Small-s expansion and ordering of the PBE, RPBE, revPBE and SOGGA enhancement factors

Definitions

For a spin-unpolarized electron density n, a generalized gradient approximation (GGA) writes the exchange energy, in Hartree atomic units, as

E_x[n] = ∫ n ε F(s) d³r,  ε = −3k/(4π),  k = (3π²n)^(1/3),  s = |∇n|/(2kn).

Here s is the reduced gradient and F is the enhancement factor; F = 1 is the local density approximation (LDA). For a spin-polarized system, E_x = (E_x[2n↑] + E_x[2n↓])/2.

With positive constants μ and κ, put

y = μs²/κ,  F = 1 + Δ,  Δ = κ g(y),

and define three forms, labelled P, R and M (for mean):

g_P = y/(1 + y),  g_R = 1 − exp(−y),  g_M = (g_P + g_R)/2.

Each g rises from 0 toward 1, so F rises from 1 toward 1 + κ. The four functionals are defined by a form and a pair of constants:

PBE: form P, with μ₀ = 0.21951 and κ₀ = 0.804.
RPBE: form R, with μ₀ and κ₀.
revPBE: form P, with μ₀ and κ₁ = 1.245.
SOGGA: form M, with μ_S = 10/81 and κ_S = 0.552.

These constants satisfy κ₀ < κ₁ < 2κ₀ and λ = μ_S/μ₀ = 0.562 < 1. We seek the expansion of each F through s⁴ and the order of the four curves at every s > 0. At each prompt, write down your answer before reading on.

Route 1: series and inequalities for the closed forms

Step 1. The geometric series, for y < 1, and the exponential series give

g_P = y − y² + y³ − …,
g_R = y − y²/2 + y³/6 − …,
g_M = y − 3y²/4 + 7y³/12 − ….

Stop and predict: after multiplication by κ, at which power of s does κ first appear?

Since κy = μs² and κy² = μ²s⁴/κ, it first appears at s⁴:

F = 1 + μs² + Cs⁴ + O(s⁶),
C_P = −μ²/κ,  C_R = −μ²/(2κ),  C_M = −3μ²/(4κ).  (1)

PBE, RPBE and revPBE therefore agree through s², while SOGGA already differs from them at that order through its μ.

Step 2. At equal μ and κ, equation (1) puts form R above form P for small s > 0.

Stop and predict: can these two curves cross at larger s?

They cannot. The function exp(y) − 1 − y vanishes at y = 0 and has a positive derivative for y > 0. Hence exp(y) > 1 + y there, and

g_R − g_P = 1/(1 + y) − exp(−y) > 0.

A mean of two unequal numbers lies between them, so

F_P < F_M < F_R  for s > 0 at equal μ and κ.  (2)

At s = 0 all three equal 1.

Step 3. To compare different constants, take reciprocals:

1/Δ_P = 1/(μs²) + 1/κ,
1/Δ_R = 1/(μs²) + h(y)/κ,  h(y) = 1/(1 − exp(−y)) − 1/y.  (3)

The first line shows that raising κ raises Δ_P, so F_revPBE > F_PBE. The series of g_R gives h → 1/2 as y → 0, and h → 1 as y → ∞. In between, h increases strictly, because

h′(y) = 1/y² − 1/[4 sinh²(y/2)]

and sinh z > z for z > 0.

Stop and predict: how often do RPBE and revPBE cross at s > 0?

They cross once. With y = μ₀s²/κ₀, equation (3) gives

1/Δ_RPBE − 1/Δ_revPBE = h(y)/κ₀ − 1/κ₁.

This vanishes where h(y) = κ₀/κ₁ = 0.646, a value between 1/2 and 1 that h takes once. The root is y = 1.85, or s = s_c = 2.60. Below it the difference of reciprocals is negative and RPBE is higher; above it revPBE is higher.

Step 4. By (2), SOGGA lies below form R taken with μ_S and κ_S. Equation (3) with h > 1/2 then gives one bound, and g_M < 1 gives another:

1/Δ_SOGGA > 1/(μ_S s²) + 1/(2κ_S),
1/Δ_SOGGA > 1/κ_S.

Stop and predict: which weighted mean of these bounds has the same s-dependent term as 1/Δ_PBE?

Weight the first by λ and the second by 1 − λ:

1/Δ_SOGGA > 1/(μ₀s²) + (1 − λ/2)/κ_S.

The last term is 1.30, which exceeds 1/κ₀ = 1.24. Thus 1/Δ_SOGGA > 1/Δ_PBE, and the full ordering is

1 < F_SOGGA < F_PBE < F_revPBE < F_RPBE  for 0 < s < s_c,
1 < F_SOGGA < F_PBE < F_RPBE < F_revPBE  for s > s_c.  (4)

Form M lies above form P at equal constants, yet SOGGA lies below PBE because its constants are smaller.

The only crossing among the four curves F(s), each drawn with its own μ and κ, comes at s_c = 2.60, where revPBE overtakes RPBE. Below s_c, RPBE leads only narrowly; above it, RPBE levels off toward 1 + κ₀ = 1.804 while revPBE climbs on toward 1 + κ₁ = 2.245. PBE stays below both, and SOGGA is lowest at every s > 0.

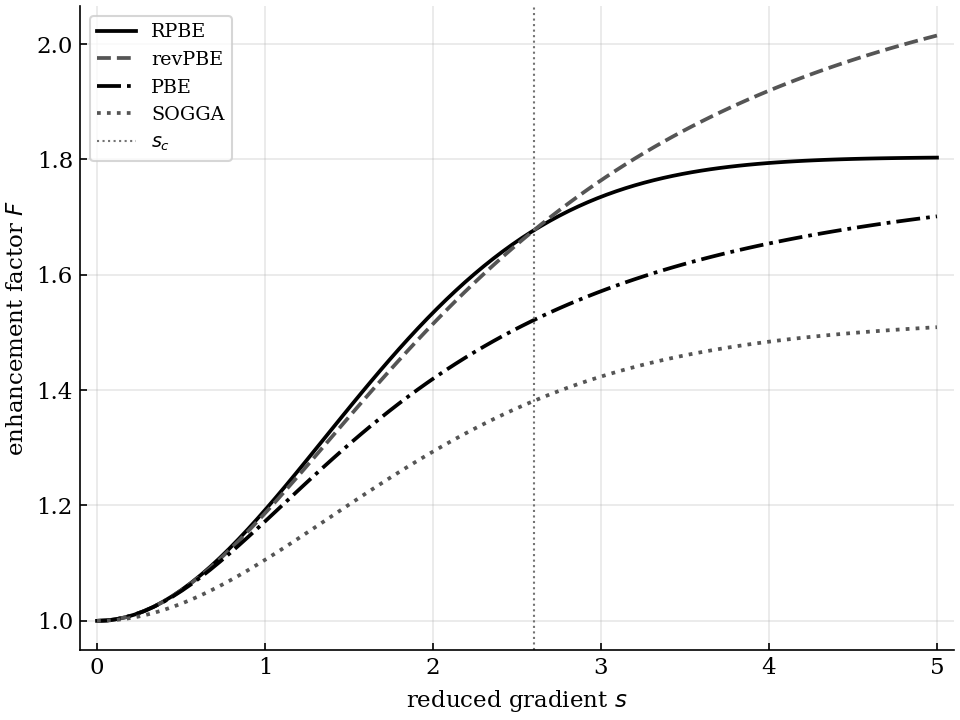

Route 2: a differential equation and its inverse function

Step 1. Start again from the definitions. Differentiation gives g_P′ = 1/(1 + y)² = (1 − g_P)² and g_R′ = exp(−y) = 1 − g_R. With x = s², both forms obey one rate law:

dΔ/dx = v(Δ),  v(u) = μ(1 − u/κ)^m,  Δ(0) = 0,  (5)

where m = 2 for P and m = 1 for R.

Stop and predict: how does the s⁴ coefficient depend on m? Find it without solving (5).

The chain rule gives

d²Δ/dx² = v′(Δ) v(Δ) = −(mμ²/κ)(1 − Δ/κ)^(2m − 1).

At x = 0 the first derivative is μ and the second is −mμ²/κ. Taylor's theorem gives

F = 1 + μs² − mμ²s⁴/(2κ) + O(s⁶).

Setting m = 2 gives C_P = −μ²/κ, and m = 1 gives C_R = −μ²/(2κ). Derivatives are linear, so form M has the mean coefficient, −3μ²/(4κ). This is (1).

Step 2. The rate v(u) is positive for 0 ≤ u < κ, so Δ(x) can be inverted. The value of x at which a curve reaches the level Δ is

X(Δ) = ∫ du/v(u), taken from u = 0 to u = Δ.

If one curve has the larger rate at every intermediate level, it has the smaller X. Since both curves increase, it is the higher one at the x where the slower curve reaches that level.

Stop and predict: which change raises the rate, lowering m or raising κ?

Both do. For 0 < u < κ, the number w = 1 − u/κ lies between 0 and 1, so w > w². Form R therefore lies above form P, with their mean between them, which is (2). Raising κ raises w at each level, so revPBE lies above PBE.

Step 3. RPBE has the smaller m and revPBE the larger κ. Expanding the square in the revPBE rate gives

v_RPBE − v_revPBE = μ₀u(u* − u)/κ₁²,  u* = κ₁(2 − κ₁/κ₀) = 0.562.

The level u* is positive because κ₁ < 2κ₀. It lies below κ₀ because κ₀ − u* = (κ₁ − κ₀)²/κ₀.

Stop and predict: do the curves cross at the level u*?

No: the lead of RPBE is greatest there. Define that lead as L = X_revPBE − X_RPBE. Its derivative is 1/v_revPBE − 1/v_RPBE, so L rises from zero up to Δ = u* and falls afterwards. The two integrals give

μ₀L = Δ/(1 − Δ/κ₁) + κ₀ ln(1 − Δ/κ₀),

which tends to −∞ as Δ → κ₀. Hence L has one positive zero, at Δ = 0.677, where s = √X = 2.60. This is s_c again, with RPBE higher before it and revPBE higher after it.

Step 4. By Step 2 of this route, SOGGA lies below form R taken with μ_S and κ_S. The PBE rate minus the rate of that bounding curve is μ₀q(u), where

q(u) = (1 − u/κ₀)² − λ(1 − u/κ_S) = u²/κ₀² − bu + 1 − λ,

with b = 2/κ₀ − λ/κ_S.

Stop and predict: which single number can show that q is positive at every level?

The discriminant does: b² − 4(1 − λ)/κ₀² = −0.551 is negative. The quadratic has no real zero and opens upward, so q > 0. PBE thus lies above the bounding curve and above SOGGA, which completes (4).

A model of the O atom against O₂

Since ε < 0, a factor F that is larger at every s > 0 gives a lower exchange energy for the same nonuniform density. An atomization energy, 2E(O) − E(O₂), involves two densities.

As a model, replace s throughout each system, in both spin channels, by one density-weighted value. Assume s_at = 1.0 for the atom and s_mol = 0.9 for the molecule. Assume also that the LDA exchange energy per atom is −A in both systems, with A > 0, and that all energy terms other than exchange are the same for the four functionals. The exchange contribution to the atomization energy is then

2E_x(O) − E_x(O₂) = −2Aδ,  δ = F(s_at) − F(s_mol).

A larger δ means weaker binding. Equation (1) gives C, and the closed forms give the other entries:

SOGGA: C = −0.0207, F(s_mol) = 1.0881, F(s_at) = 1.1058, δ = 0.0177
PBE: C = −0.0599, F(s_mol) = 1.1456, F(s_at) = 1.1724, δ = 0.0268
revPBE: C = −0.0387, F(s_mol) = 1.1556, F(s_at) = 1.1866, δ = 0.0310
RPBE: C = −0.0300, F(s_mol) = 1.1595, F(s_at) = 1.1921, δ = 0.0326

In the model, binding weakens in the order SOGGA, PBE, revPBE, RPBE, and δ for RPBE is 1.21 times that for PBE.

Stop and predict: does F_RPBE > F_PBE by itself imply this last comparison?

It does not, because δ is the integral of the slope dF/ds from s_mol to s_at. At equal s, the RPBE slope divided by the PBE slope is (1 + y)² exp(−y). Its logarithm, 2 ln(1 + y) − y, is concave, starts from zero with slope 1 and tends to −∞. It therefore has one positive zero, at y = 2.51, or s = 3.03. Both model values lie below this point, where RPBE is steeper. If both lay above it, RPBE would have the smaller δ while still having the larger F.

What each route assumes

Both routes take the three forms as definitions and compare them at the same s. Results (1) and (2) hold for any positive μ and κ. Both proofs of the single crossing use the shared μ₀ and the condition κ₀ < κ₁ < 2κ₀.

Route 1 works with the closed forms. Its geometric series converges for y < 1, which for PBE means s < 1.91. Its inequalities rest on exp(y) > 1 + y and sinh z > z, and hold for every s > 0. To place SOGGA below PBE it uses the sufficient conditions 0 < λ < 1 and (1 − λ/2)/κ_S > 1/κ₀.

Route 2 works with the rate law (5) and its initial value. The rate is smooth and positive for 0 ≤ u < κ, which makes the solution unique and invertible and permits Taylor's theorem; no infinite series is summed. Form M enters as the mean of two solutions. To place SOGGA below PBE, this route uses the sufficient condition that q has a negative discriminant.

The binding order needs the further premises of the model: one assumed s per system, a common A and unchanged remaining energy terms. It is a result for that model, whereas (1), (2) and (4) are properties of the enhancement factors themselves.